# Why does a small particle's scattering collapse on a reflecting surface?

## Question

I want to estimate the light scattered by a 50 nm latex sphere lying on bare silicon, illuminated at 266 nm. In free space a small sphere scatters in proportion to $d^6$. I have seen the claim that, for s-polarised light in and s-polarised light out, the surface multiplies this signal by

$$|1+r_s(\theta_i)e^{2ikh\cos\theta_i}|^2\;|1+r_s(\theta_s)e^{2ikh\cos\theta_s}|^2 ,$$

and that on a perfect mirror the $d^6$ law turns into $d^{10}$.

I can see where the first factor comes from: the particle sits in a standing wave. Why does the second factor have the same form, with the scattering angle in it? And where do the four extra powers of $d$ come from?

## Answer

The particle is weakly excited because the incident and reflected waves partly cancel at its position. It also radiates weakly, because its direct and reflected emission partly cancel at the detector. Each cancellation costs a factor $d^2$ in intensity on a perfect mirror.

Below are two derivations. The first follows waves down and up. The second solves a boundary-value problem and uses reciprocity, so it never follows the emitted light to the surface.

### Conventions and premises

- Fields vary as $e^{-i\omega t}$, and $k=\omega/c=2\pi/\lambda$. The surface is the plane $z=0$, with vacuum above it.
- The particle's centre is at $(0,0,h)$. Both angles are measured from the surface normal, and both are below 90°.
- The incident wave travels in the $xz$ plane, towards $+x$ and downwards. Its electric field has amplitude $E_0$ along $\hat y$.
- The detector lies at distance $r$ from the origin, at polar angle $\theta_s$ and azimuth $\varphi$. Its s direction is $\hat s=(-\sin\varphi,\cos\varphi,0)$, so $\hat s\cdot\hat y=\cos\varphi$.
- $r_s$ is the ratio of reflected to incident electric field at $z=0$. A perfect mirror has $r_s=-1$.
- The particle is a point electric dipole $\mathbf p=\varepsilon_0\alpha\mathbf E$, where $\alpha$ is a scalar volume and $\mathbf E$ is the field that would exist at its centre without the particle. This last choice is what "neglecting near-field image coupling" means: the dipole's own reflected field does not act back on it.

I abbreviate $F(\theta)=1+r_s(\theta)e^{2ikh\cos\theta}$.

### Derivation 1: superposing plane waves

**Excitation.** Above the surface, the incident and reflected waves add to

$$\mathbf E=\hat y\,E_0e^{ikx\sin\theta_i}\left[e^{-ikz\cos\theta_i}+r_s(\theta_i)e^{ikz\cos\theta_i}\right].$$

At the particle this is $\hat y E_0e^{-ikh\cos\theta_i}F(\theta_i)$. The induced dipole is therefore

$$\mathbf p=\hat y\,\varepsilon_0\alpha E_0\,e^{-ikh\cos\theta_i}F(\theta_i).$$

**Emission as plane waves.** In free space a dipole produces the field

$$\mathbf E=\frac{k^2}{\varepsilon_0}\left(1+\frac{\nabla\nabla}{k^2}\right)\cdot\mathbf p\,\frac{e^{ikR}}{4\pi R},$$

where $R$ is the distance from the dipole. Weyl's expansion writes the spherical wave as plane waves with lateral wave vector $\boldsymbol\kappa$:

$$\frac{e^{ikR}}{4\pi R}=\frac{i}{8\pi^2}\iint\frac{d^2\kappa}{q}\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho+iq|z-h|},\qquad q=\sqrt{k^2-\kappa^2},\quad \mathrm{Im}\,q\ge0 .$$

For each $\boldsymbol\kappa$ the s direction is $\hat s=\hat z\times\hat\kappa$. It is perpendicular to the wave vector, so the $\nabla\nabla$ term gives no s component. Each upward and each downward s wave thus carries the same factor $\hat s(\hat s\cdot\mathbf p)k^2/\varepsilon_0$.

A downward wave gains the phase $qh$ on its way to the surface. It is multiplied by $r_s$ there and continues upward with the same $\boldsymbol\kappa$. For $z>h$ the total s field is

$$\mathbf E_s=\frac{ik^2}{8\pi^2\varepsilon_0}\iint\frac{d^2\kappa}{q}\,\hat s(\hat s\cdot\mathbf p)\,e^{i\boldsymbol\kappa\cdot\boldsymbol\rho+iqz}\left[e^{-iqh}+r_se^{iqh}\right].$$

**Far field.** For $kr\to\infty$ the integral comes from the point where the phase $\boldsymbol\kappa\cdot\boldsymbol\rho+qz$ is stationary. That point is $\boldsymbol\kappa=k\sin\theta_s\,\hat\rho$, where $q=k\cos\theta_s$.

The second derivatives of the phase there are $-r/(k\cos^2\theta_s)$ along $\hat\rho$ and $-r/k$ across it. A Gaussian integral with phase $-ax^2/2$ gives $\sqrt{2\pi/a}\,e^{-i\pi/4}$. The two directions together give

$$-\,\frac{2\pi i\,k\cos\theta_s}{r}.$$

This cancels the $1/q$, and the field at the detector becomes

$$E_s=\frac{k^2e^{ikr}}{4\pi\varepsilon_0r}\,(\hat s\cdot\mathbf p)\,e^{-ikh\cos\theta_s}F(\theta_s).$$

**Result.** Insert $\mathbf p$ and form $r^2|E_s|^2/|E_0|^2$. The phases of unit modulus drop out:

$$\boxed{\frac{d\sigma_{ss}}{d\Omega}=\frac{k^4|\alpha|^2}{16\pi^2}\cos^2\varphi\;|F(\theta_i)|^2\,|F(\theta_s)|^2}$$

Without the surface, $r_s=0$ and both $F$ equal 1. The surface therefore multiplies the free-space signal, at the same directions and polarisations, by exactly the product in the question.

### Derivation 2: a boundary-value problem and reciprocity

**Solve for the total field.** Let the substrate be a uniform, isotropic, non-magnetic half-space of complex index $n$. Seek an s-polarised field $u(z)e^{ikx\sin\theta}$ along $\hat y$. Maxwell's equations reduce to

$$u''+q^2u=0\quad(z>0),\qquad u''+q_2^2u=0\quad(z<0),$$

with $q=k\cos\theta$ and $q_2=k\sqrt{n^2-\sin^2\theta}$, $\mathrm{Im}\,q_2\ge0$.

The light enters from above, so the field below is proportional to $e^{-iq_2z}$. Both $u$ and $u'$ are continuous, which gives the surface condition $u'(0)=-iq_2u(0)$. The field above is then fixed up to a constant:

$$u(z)=u(0)\left[\cos qz-i\frac{q_2}{q}\sin qz\right].$$

The coefficient of $e^{-iqz}$ in this expression is $u(0)(1+q_2/q)/2$. It must equal the incoming amplitude $E_0$. At the particle this leaves $u(h)=E_0W(\theta)$, with

$$W(\theta)=\frac{2\,(q\cos qh-iq_2\sin qh)}{q+q_2}.$$

The dipole is $\mathbf p=\hat y\,\varepsilon_0\alpha E_0W(\theta_i)$.

**Exchange source and detector.** Put a test dipole $p'\hat s$ at the detector. Lorentz reciprocity, applied to the surface without the particle, states

$$p'\,\hat s\cdot\mathbf E_{\mathbf p}(\text{detector})=\mathbf p\cdot\mathbf E_{p'}(\text{particle}).$$

The right side is easy to find. Since $\hat s$ is perpendicular to the line of sight, the distant test dipole sends down a wave that is plane near the origin, with amplitude

$$\frac{k^2p'e^{ikr}}{4\pi\varepsilon_0r}.$$

It is s-polarised and arrives at angle $\theta_s$. The boundary-value problem just solved says that the total field at the particle is this amplitude times $W(\theta_s)$, along $\hat s$. Dividing by $p'$ gives

$$\hat s\cdot\mathbf E_{\mathbf p}=\frac{k^2e^{ikr}}{4\pi\varepsilon_0r}\,W(\theta_s)\,(\hat s\cdot\mathbf p).$$

This answers your first question: **the emission factor is the excitation factor of a wave sent back from the detector.**

**Result.** With the dipole inserted,

$$\frac{d\sigma_{ss}}{d\Omega}=\frac{k^4|\alpha|^2}{16\pi^2}\cos^2\varphi\;|W(\theta_i)|^2|W(\theta_s)|^2 .$$

To compare it with the first derivation, write the sine and cosine in $W$ as exponentials:

$$W=e^{-iqh}+\frac{q-q_2}{q+q_2}e^{iqh}.$$

The fraction is the Fresnel coefficient $r_s$, so $|W|=|F|$ and the two results agree.

### Where the four extra powers come from

Take a sphere of diameter $d$ touching the surface, so $h=d/2$. Its static polarisability is

$$\alpha=\frac{\pi d^3}{2}K,\qquad K=\frac{n_p^2-1}{n_p^2+2},$$

where $n_p$ is its index. Hence $|\alpha|^2\propto d^6$, which is the free-space law at fixed wavelength and index.

On a perfect mirror $r_s=-1$, and each factor becomes

$$|F(\theta)|^2=4\sin^2(kh\cos\theta)\;\to\;(kd\cos\theta)^2\qquad(kd\to0).$$

The electric field along the mirror vanishes at its surface and, for $kz\cos\theta\ll1$, grows linearly with height. The centre of a smaller sphere lies closer to this node. The product of both factors gives

$$\frac{d\sigma_{ss}}{d\Omega}\;\to\;\frac{|K|^2}{64}\,k^8d^{10}\cos^2\varphi\cos^2\theta_i\cos^2\theta_s .$$

Two powers come from the excitation and two from the emission.

**A substrate of finite index behaves differently.** For $qh\ll1$, the second derivation gives

$$|W|^2\approx\frac{4q^2\,|1-iq_2h|^2}{|q+q_2|^2}.$$

- If $|q_2|h\ll1$ at both angles, $|W|^2$ no longer depends on $h$, and the signal returns to $d^6$.
- If $|q_2|h\gg1$ at both angles while $qh\ll1$, then $|W|^2\approx4q^2h^2$, and the signal follows the mirror's $d^{10}$.

Between these limits, define a local exponent as the slope of $\ln(d\sigma_{ss}/d\Omega)$ against $\ln d$. With $x=kh\cos\theta$, differentiation gives

$$m=6-4\sum_{\theta=\theta_i,\theta_s}\frac{x\,\mathrm{Im}(r_se^{2ix})}{|1+r_se^{2ix}|^2}.$$

For the mirror this is $m=6+2x_i\cot x_i+2x_s\cot x_s$, which tends to 10 as $d\to0$.

### Numbers for a model of your case

I use a model substrate with assumed index 2 + 4i and a model sphere with assumed index 1.7, both at 266 nm. The results belong to this model, not to measured silicon or latex. The angles are $\theta_i=$ 70° and $\theta_s=$ 50°, with the detector in the plane of incidence.

| Diameter (nm) | Mirror: factor | Mirror: exponent $m$ | Model substrate: factor | Model substrate: exponent $m$ |
|---|---|---|---|---|
| 10 | 1.50 × 10⁻⁴ | 10.0 | 0.00758 | 7.35 |
| 25 | 0.00579 | 9.97 | 0.0395 | 8.25 |
| 50 | 0.0884 | 9.88 | 0.230 | 8.78 |

"Factor" is $|F(\theta_i)|^2|F(\theta_s)|^2$, the signal relative to free space.

For the 50 nm sphere, the free-space cross-section in this direction is 11.4 nm²/sr. The model substrate reduces it to 2.61 nm²/sr. The mirror would reduce it further, to 1.00 nm²/sr.

On the model substrate the exponent lies between 6 and 10 at all three diameters, and it falls as the sphere shrinks. At 50 nm, $|q_2|h$ is 2.68 for the incident angle, so neither limiting power law applies.

As the touching sphere shrinks, its signal relative to free space keeps falling on the perfect mirror but levels off on the model substrate. The plot shows this factor, $|F(\theta_i)|^2|F(\theta_s)|^2$, against diameter for $\lambda=$ 266 nm, $\theta_i=$ 70°, $\theta_s=$ 50° and a substrate index of 2 + 4i. The mirror's factor falls as $d^4$ at small $d$, which turns $d^6$ into $d^{10}$, while the substrate's factor approaches the constant marked by the horizontal line, where the $d^6$ law returns.

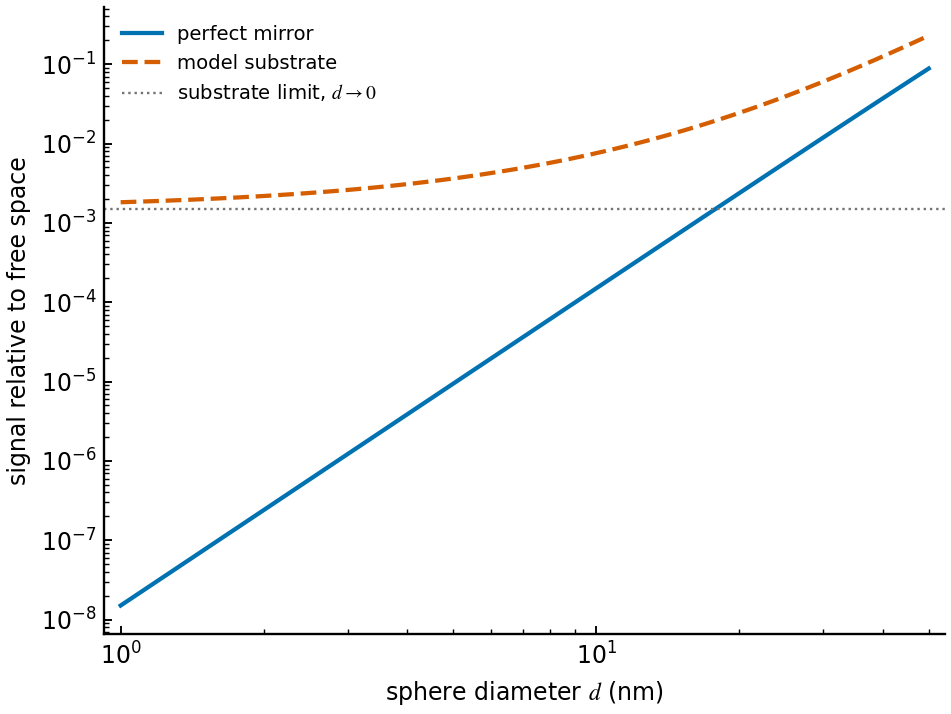

### What each route assumes

**Both routes** assume a linear point dipole, driven by the field without the particle, and a detector in the far field. The $d^6$ and $d^{10}$ laws also use the static polarisability, and the $d^{10}$ law uses $h=d/2$.

**Derivation 1** needs a flat, laterally uniform surface that reflects s waves as s waves. The substrate enters through $r_s$ alone, so an isotropic film stack is covered by inserting its own $r_s(\theta)$. Reciprocity is not used. The price is the plane-wave expansion and the stationary-phase limit.

**Derivation 2** needs a reciprocal environment, which linear media with symmetric permittivity and permeability tensors provide. It needs no integral over emitted waves. As written, it treats a uniform half-space. For an isotropic film stack, $q_2$ in the surface condition is replaced by the stack's value of $iu'(0)/u(0)$.

**Small $kd$ does not justify every shared premise.** Two estimates on the perfect mirror show this.

1. *Image coupling.* In the static limit, a horizontal dipole $\mathbf p$ has an image $-\mathbf p$ at distance $2h$. The image produces the field $\mathbf p/(32\pi\varepsilon_0h^3)$ at the particle. Including it self-consistently replaces $\alpha$ by $\alpha/[1-\alpha/(32\pi h^3)]$. For the touching sphere this is $\alpha/(1-K/8)$, whose correction does not depend on $d$. It changes the coefficient, here by a factor 1.10 in intensity, and leaves the exponent at 10.

2. *Quadrupole response.* Near the mirror the field is of order $kdE_0$, but its gradient is of order $kE_0$. The dipole amplitude therefore scales as $k^2\cdot d^3\cdot(kd)^2=k^4d^5$. A sphere's quadrupole polarisability scales as $d^5$. By reciprocity its emission involves the gradient of the returned wave, which adds another factor $k$. Its amplitude scales as $k^2\cdot d^5\cdot k\cdot k=k^4d^5$, the same order.

The numerical coefficient of the $d^{10}$ law is therefore that of the point-dipole model. The boxed formula is the result to use when that model is the premise.